**Nasrin:** We need a dye for a solar cell. It absorbs 2.0 eV of light, and then an electron should hop to a neighbouring molecule. That's the wanted step. The unwanted step is the electron falling back to the ground state, which wastes the energy. I'd reject C. The figure shows it's the material where electrons hop easily, so they'll hop back easily too.

**Tevita:** I see the opposite. C is the sluggish one: its curve is the only one that leaves through the top of the frame.

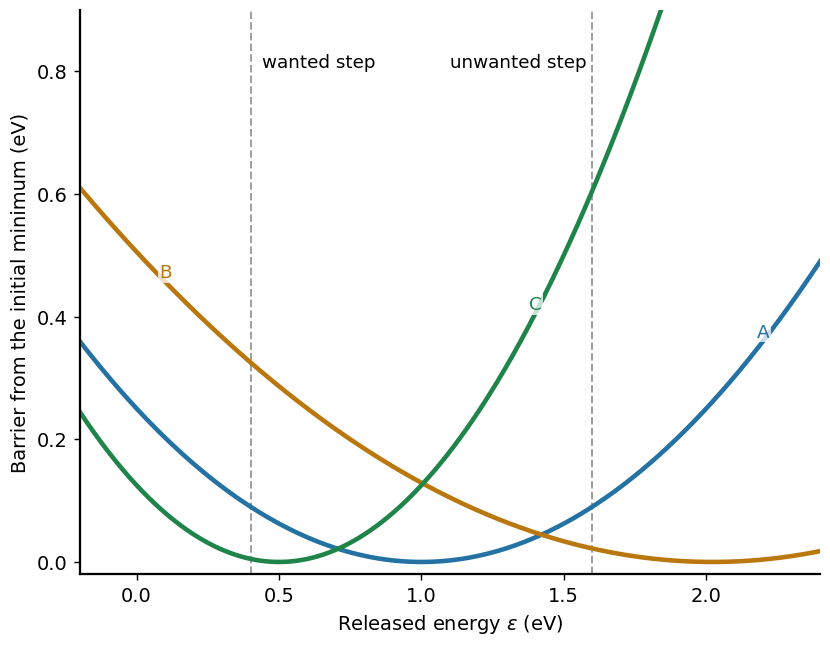

**Nasrin:** But look at the left dashed line. C is almost on the floor there.

**Tevita:** Then let's use both lines. Go up the left one and name the curves in the order you meet them. Now do the same on the right one.

**Nasrin:** It's the same list backwards. So "easy" or "sluggish" doesn't belong to the material alone. It depends on how much energy the step releases.

**Tevita:** And that settles C: fast for the step we want, slow for the one we don't. What sets the curves apart is the relaxation energy $\lambda$. Move the electron with the atoms held still, then let them settle: $\lambda$ is the energy they give up. You can read it off where each curve touches zero.

**Nasrin:** Why should releasing more energy than $\lambda$ bring the barrier back?

**Tevita:** The electron can switch only where its two states have equal energy, so the atoms must first distort to such a geometry. At $\varepsilon=\lambda$ they're already there. Release more, and the meeting point moves to the far side of the starting geometry, away from where the atoms will end up. They have to climb backwards to reach it. For harmonic vibrations with the same stiffness in both states, the climb is

$$B=\frac{(\varepsilon-\lambda)^2}{4\lambda}.$$

**Nasrin:** Suppose we can't get C. How small must $\lambda$ be?

**Tevita:** Compare where A meets the two dashed lines.

**Nasrin:** Equal heights. A doesn't favour either step.

**Tevita:** So A marks the boundary. Give both steps the same $\lambda$ and subtract their barriers, with all energies in eV:

$$B_{\text{unwanted}}-B_{\text{wanted}}=\frac{(1.6-\lambda)^2-(0.4-\lambda)^2}{4\lambda}=0.6\left(\frac1\lambda-1\right).$$

Below $\lambda=1$ eV the wanted step has the lower barrier. Above it, as for B, the unwanted one does.

**Nasrin:** For C that gives a difference of 0.6 eV, which matches the drawing. At room temperature $k_BT$ is about 0.026 eV, so the Boltzmann factors differ by $e^{0.6/0.026}\approx10^{10}$!

**Tevita:** Don't promise anyone that number. It treats the atoms as classical. Real ones can tunnel to the final state without making the whole climb, and that can speed up the unwanted step a great deal. The electronic couplings of the two steps may differ as well. I'd trust the direction of the choice more than the size of the factor.

**Nasrin:** Then take a dye with $\lambda=0.8$ eV. The difference is 0.15 eV, a factor of about 300. That's a much thinner margin, for only 0.3 eV more relaxation energy.

**Tevita:** So we look for stiff molecules that hardly change shape when they gain or lose an electron, in surroundings that aren't very polar.

**Nasrin:** Less polar surroundings will also raise the energy of the separated charges. Won't that shift the dashed lines?

**Tevita:** Yes, the left one further left and the right one further right. But the two steps together still have to release the 2.0 eV that the light put in, so the point halfway between the lines stays put.

**Nasrin:** And halfway is where A touches zero. So the limit on $\lambda$ is half the absorbed energy, wherever the separated state lies in between?

**Tevita:** As long as the wanted step releases less than the unwanted one. Then we check the wanted barrier by itself, because if the left line moves too far, that step becomes slow too.

**Nasrin:** C it is, then. And if the supplier offers a substitute, the first thing I'll ask is where its curve touches the floor.